Dear colleague,

The half-filled Hubbard chain has a charge gap for every repulsion U > 0, and that gap can be written as a single integral. I derive it here from the Bethe-ansatz equations, bring it to a form whose sign is evident, take its two limits, and evaluate it for a model of your bromine-bridged nickel chain.

1. Premises and the definition of the gap

My first premise is the model. Take a rigid ring of L sites, L even, with one orbital per site, at zero temperature and in zero magnetic field:

H = −t Σ_l Σ_s [c†(l,s) c(l+1,s) + c†(l+1,s) c(l,s)] + U Σ_l n(l,↑) n(l,↓).   (1)

Here c†(l,s) creates an electron of spin s on site l, n(l,s) = c†(l,s) c(l,s), and both the hopping t and the on-site repulsion U are positive. I use the abbreviations

u = U/(4t),   γ = 2πt/U = π/(2u).

Let E(N) be the lowest energy with N electrons, n = N/L the filling, and ε(n) the limit of E/L as L → ∞ at fixed n. Half filling is n = 1. The chemical potentials for adding and removing electrons there are the one-sided derivatives

μ₊ = lim [ε(1+δ) − ε(1)]/δ,   μ₋ = lim [ε(1) − ε(1−δ)]/δ,   (2)

with δ → 0 from above, and the gap is Δ = μ₊ − μ₋.

The function ε(n) is convex, because a long ring can be cut into two segments of different fillings at an energy cost that does not grow with L. At chemical potential μ the ground state minimises ε(n) − μn, so the filling stays at 1 throughout μ₋ < μ < μ₊. A positive Δ is therefore an interval in which dn/dμ = 0. This is what I mean by a Mott insulator.

My second premise is the Bethe-ansatz solution of (1) by Lieb and Wu. For N ≤ L electrons, M ≤ N/2 of them with spin down, an eigenstate is described by N momenta k_j and M spin rapidities Λ_α that obey

L k_j = 2π I_j − Σ_β 2 arctan[(sin k_j − Λ_β)/u],   (3a)

Σ_j 2 arctan[(Λ_α − sin k_j)/u] = 2π P_α + Σ_β 2 arctan[(Λ_α − Λ_β)/(2u)].   (3b)

The quantum numbers I_j and P_α are integers or half-odd integers, according to the parities of N and M. The energy is

E = −2t Σ_j cos k_j.   (4)

For even N every spin multiplet has a member with M = N/2, so I look for the ground state in that sector.

My third premise is the Lieb–Wu arrangement of the ground-state roots at and just below half filling. All roots are real, and each set of quantum numbers is consecutive. As L → ∞ the Λ_α fill the whole real axis, and the k_j fill an interval −Q ≤ k ≤ Q, with Q ≤ π depending continuously on n. The counting function z₁(k) defined in section 3 has positive slope over the whole zone.

2. Particle–hole symmetry

Equations (3) cover n ≤ 1, and a symmetry supplies the other side. Replace c(l,s) by (−1)^l c†(l,s). Since L is even, the sign alternates across every bond, including the one that closes the ring. A hopping term c†(l,s) c(l+1,s) becomes −c(l,s) c†(l+1,s) = c†(l+1,s) c(l,s), so the kinetic energy is unchanged.

Each occupation n(l,s) becomes 1 − n(l,s). The interaction therefore acquires the extra term U(L − N), while states with N electrons are exchanged with states with 2L − N. Hence

E(2L − N) = E(N) + U(L − N).

Divide by L and put n = 1 − δ, which gives ε(1+δ) = ε(1−δ) + Uδ. Inserting this in (2), we have

μ₊ = U − μ₋,   Δ = U − 2μ₋.   (5)

It remains to find μ₋.

3. From the roots to one integral equation

Define the counting functions

z₁(k) = k/(2π) + (1/(πL)) Σ_β arctan[(sin k − Λ_β)/u],

z₂(Λ) = (1/(πL)) Σ_j arctan[(Λ − sin k_j)/u] − (1/(πL)) Σ_β arctan[(Λ − Λ_β)/(2u)].

By (3), z₁(k_j) = I_j/L and z₂(Λ_α) = P_α/L. Consecutive quantum numbers mean that each function rises by 1/L from one root to the next. Their derivatives, ρ(k) = dz₁/dk and σ(Λ) = dz₂/dΛ, are therefore the numbers of roots per site and per unit interval, wherever there are roots. Note that ρ is defined on the whole zone, also where no root lies.

I write Z for the zone −π ≤ k ≤ π, regarded as a circle, F for its filled part |k| ≤ Q, and A for the remaining empty arc, which is centred on k = π. Differentiating the counting functions and turning sums into integrals gives

ρ(k) = 1/(2π) + cos k ∫ a₁(sin k − Λ) σ(Λ) dΛ,   (6a)

σ(Λ) + ∫ a₂(Λ − Λ′) σ(Λ′) dΛ′ = ∫_F a₁(Λ − sin k) ρ(k) dk.   (6b)

The rapidity integrals run over the real axis, and the kernels are

a_p(x) = (1/π) pu/(p²u² + x²),   p = 1, 2.

The filling and, from (4), the energy per site are

n = ∫_F ρ(k) dk,   ε = −2t ∫_F cos k ρ(k) dk.   (7)

Equation (6b) is a convolution on the whole axis, so a Fourier transform solves it. With the convention ĝ(ω) = ∫ g(x) exp(iωx) dx, the transform of a_p is exp(−pu|ω|). Calling the transform of σ by the name S, we obtain

S(ω) = [exp(−u|ω|)/(1 + exp(−2u|ω|))] ∫_F ρ(k) exp(iω sin k) dk.   (8)

At ω = 0 this reads M/L = n/2, so rapidities that fill the axis do describe the sector M = N/2.

The convolution in (6a) multiplies (8) by one more factor exp(−u|ω|). The prefactor then becomes f(|ω|), where

f(ω) = 1/(1 + exp(2uω)).

Transforming back eliminates the spin rapidities and leaves

ρ(k) = 1/(2π) + cos k ∫_F R(sin k − sin k′) ρ(k′) dk′,   (9)

R(x) = (1/π) ∫₀^∞ f(ω) cos(ωx) dω.   (10)

4. The half-filled state

For any continuous function g, the integral of cos k g(sin k) over Z vanishes. The substitution k → π − k maps the circle onto itself, preserves sin k and reverses cos k, so the integral equals its own negative. By (9), ρ is 1/(2π) plus cos k times a function of sin k. For every Q it follows that

∫_Z ρ(k) g(sin k) dk = (1/(2π)) ∫_Z g(sin k) dk.   (11)

Taking g = 1 shows that ρ integrates to 1 over the zone. The deficit of electrons is thus

δ = 1 − n = ∫_A ρ(k) dk.   (12)

Since ρ is positive, half filling corresponds to an arc A of zero length, that is, to Q = π.

I need Poisson's integrals for the Bessel functions J₀ and J₁:

∫_Z cos(ω sin k) dk = 2π J₀(ω),   ∫_Z cos²k cos(ω sin k) dk = 2π J₁(ω)/ω.   (13)

The corresponding integrals with sin(ω sin k) vanish, their integrands being odd in k.

For Q = π the integral in (9) runs over the whole zone, and (11) removes the unknown function from it. Insert (10), expand the cosine of the difference and use the first of (13). The half-filled density is

ρ₀(k) = 1/(2π) + (cos k/π) ∫₀^∞ f(ω) J₀(ω) cos(ω sin k) dω.   (14)

In the energy (7) the constant term integrates to zero, and the second of (13) gives

ε(1) = −4t ∫₀^∞ f(ω) J₀(ω) J₁(ω) dω/ω.   (15)

The exponential decay of f justifies these exchanges of the order of integration.

5. Removing electrons

Now let Q < π, and write each integral over F as the integral over Z minus the integral over A. In (9) the integral over Z is again fixed by (11), and it reproduces ρ₀. Therefore

ρ(k) = ρ₀(k) − cos k ∫_A R(sin k − sin k′) ρ(k′) dk′.   (16)

Split the energy in the same way:

ε(1−δ) = −2t ∫_Z cos k ρ(k) dk + 2t ∫_A cos k ρ(k) dk.

Substitute (16) in the first term. Its ρ₀ part is ε(1). Its other part contains the integral over the zone of cos²k R(sin k − sin k′), which by (10) and (13) is

2 ∫₀^∞ f(ω) J₁(ω) cos(ω sin k′) dω/ω.

Collecting the two integrals over A, we find

ε(1) − ε(1−δ) = ∫_A κ(k) ρ(k) dk,   (17)

κ(k) = −2t cos k − 4t ∫₀^∞ f(ω) J₁(ω) cos(ω sin k) dω/ω.   (18)

The first term of κ is the contribution to (4) of the momentum that has been removed. The second comes from the shift of the remaining roots, described by (16).

Divide (17) by (12). The difference quotient in (2) is then an average of κ over the arc A with the positive weight ρ. As δ → 0 the arc shrinks to the point k = π, and because κ is continuous the average tends to κ(π). We thus obtain μ₋ without having to solve (16):

μ₋ = 2t − 4t W,   W = ∫₀^∞ f(ω) J₁(ω) dω/ω.   (19)

With (5) and 2u = U/(2t), the gap is

Δ = U − 4t + 8t ∫₀^∞ J₁(ω) dω/[ω (1 + exp(ωU/(2t)))].   (20)

6. A form whose sign is evident

For U < 4t the terms of (20) have competing signs, so I rearrange them. Use f(ω) = [1 − tanh(uω)]/2 and the standard integral ∫₀^∞ J₁(ω) dω/ω = 1. The term −4t cancels, leaving

Δ = U − 4t ∫₀^∞ J₁(ω) tanh(uω) dω/ω.   (21)

The partial-fraction expansion of the hyperbolic tangent is

tanh(uω)/ω = (2/u) Σ_m 1/(ω² + b_m²),   b_m = (2m + 1)γ,   (22)

where m runs over 0, 1, 2, … here and below. All terms are positive, and |J₁(ω)| tanh(uω)/ω is integrable because it falls at least as fast as ω^(−3/2). By dominated convergence we may integrate term by term.

Two further standard integrals are ∫₀^∞ J₁(ω) dω = 1 and, for b > 0, ∫₀^∞ ω² J₁(ω) dω/(ω² + b²) = b K₁(b), where K₁ is the modified Bessel function of the second kind. Writing 1/(ω² + b²) as [1 − ω²/(ω² + b²)]/b² combines them into

∫₀^∞ J₁(ω) dω/(ω² + b²) = 1/b² − K₁(b)/b.   (23)

Since Σ_m 1/(2m + 1)² = π²/8, the terms 1/b_m² contribute to (21) the amount

−(8t/u) π²/(8γ²) = −4tu = −U.

This cancels the leading U. What remains is

Δ = (8t/u) Σ_m K₁(b_m)/b_m = (16t/π) Σ_m K₁((2m + 1)γ)/(2m + 1).   (24)

Finally, insert the integral representation

K₁(b)/b = ∫₁^∞ √(y² − 1) exp(−by) dy.   (25)

The terms are positive, so we may sum under the integral, and the geometric series is Σ_m exp(−b_m y) = 1/(2 sinh γy). With 4t/u = 16t²/U, the result is

Δ = (16t²/U) ∫₁^∞ √(y² − 1) dy/sinh(2πty/U).   (26)

The integrand is positive for y > 1, so Δ > 0 for every U > 0. At U = 0, filling the band −2t cos k with both spins up to |k| = πn/2 gives ε(n) = −(4t/π) sin(πn/2). This is smooth at n = 1, so there Δ = 0. The critical repulsion of the half-filled chain is therefore

U_c = 0.

7. Weak and strong repulsion

For y > 1 the quantity 1/(2 sinh γy) = exp(−γy)/(1 − exp(−2γy)) lies between exp(−γy) and exp(−γy)/(1 − exp(−2γ)). Equations (25) and (26) then give the bounds

(16t/π) K₁(γ) < Δ < (16t/π) K₁(γ)/(1 − exp(−2γ)).   (27)

Small U/t means large γ, where the ratio of the two bounds tends to 1. To find K₁(γ) there, put y = 1 + x/γ in (25):

K₁(γ) = γ^(−1/2) exp(−γ) ∫₀^∞ √(2x + x²/γ) exp(−x) dx.

As γ → ∞ the integral tends to √(π/2). Since π/(2γ) = U/(4t), we arrive at

Δ ≈ (8/π) √(tU) exp(−2πt/U)   for U/t → 0,   (28)

in the sense that the ratio of the two sides tends to 1. At fixed t this vanishes faster than any power of U. Every coefficient of an expansion of the gap in powers of U is therefore zero, although the gap itself is positive.

For large U/t, return to (20). Applying 1 − x²/2 ≤ cos x ≤ 1 to the second integral in (13) gives

1/2 − ω²/16 ≤ J₁(ω)/ω ≤ 1/2.

The required moments of f follow from expanding it in powers of exp(−2uω) and integrating each term:

∫₀^∞ f(ω) dω = (ln 2)/(2u),   ∫₀^∞ ω² f(ω) dω = (3/2) ζ(3)/(2u)³,

where ζ is Riemann's zeta function. Inserting them in (20), we obtain for every U > 0

Δ_s − 6ζ(3) t⁴/U³ ≤ Δ ≤ Δ_s,   Δ_s = U − 4t + 8 (ln 2) t²/U.   (29)

Thus Δ approaches Δ_s at large U/t, and (29) bounds the error you make by using it.

The prefactor in (26) equals 8tγ/π, and γ/sinh(γy) decreases as γ grows. At fixed t the gap therefore rises strictly with U, starting from zero by (28) and growing without bound by (29). If you know t and measure Δ on a chain that obeys (1), these two numbers determine a unique U.

8. A model of the nickel chain

To represent a bromine-bridged chain such as [Ni(chxn)₂Br]Br₂, I assume one orbital and one electron per Ni–Br unit, with the bromine bridge entering through an effective hopping between neighbouring units. I take the chains to be rigid and uncoupled, so that each obeys (1). The assumed parameters are t = 0.3 eV and U = 2.4 eV. The numbers below belong to this model and are not measured properties of the compound.

These parameters give u = 2 and γ = 0.785. Quadrature of the integral in (19) yields W = 0.08494, so that (19) and (5) give

μ₋ = 0.4981 eV,   μ₊ = 1.9019 eV,

measured from the orbital energy, which is the zero of energy in (1). Their difference is

Δ = 1.4039 eV.

The integral (26), evaluated separately, gives 1.4039 eV. In the series (24) the first three terms are 1.3541 eV, 0.0451 eV and 0.0041 eV, and the full sum is 1.4039 eV.

You can check the result by hand with (29). The part U − 4t is 1.2000 eV, and the term 8 (ln 2) t²/U adds 0.2079 eV. The gap must then lie between 1.4037 eV and 1.4079 eV, as it does. The weak-repulsion expression (28) would give 0.985 eV, which is too low; its premise of large γ is not met, since here γ < 1.

The repulsion U is varied in the figure at fixed t = 0.3 eV, and the gap (26) is drawn on a logarithmic scale together with its two limiting forms. The expression (28) follows the steep fall of the gap at small U but lies too low at large U, whereas Δ_s approaches the gap from above at large U and fails at small U. The marked value U = 2.4 eV of the model chain lies well inside the range where you can use Δ_s.

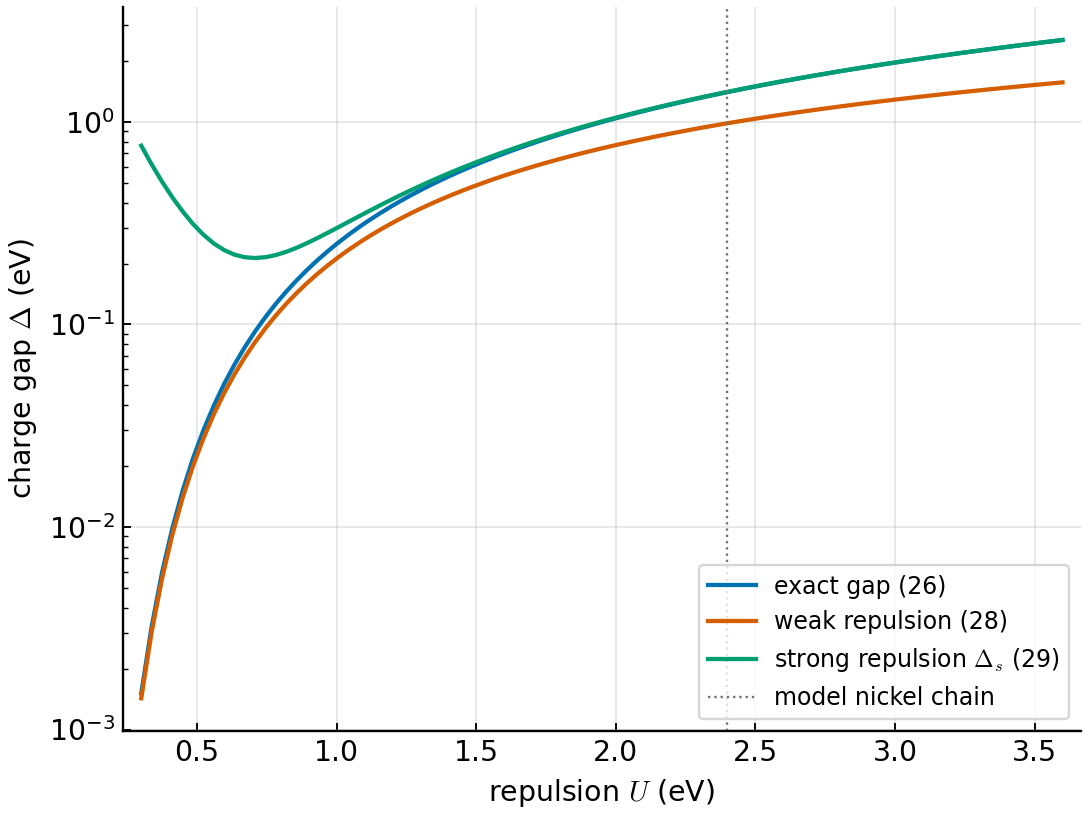

By (5) the gap is centred on U/2 = 1.20 eV. The model chain keeps one electron per Ni–Br unit until you move its chemical potential from that centre by 0.702 eV in either direction, half of its Mott gap of 1.40 eV.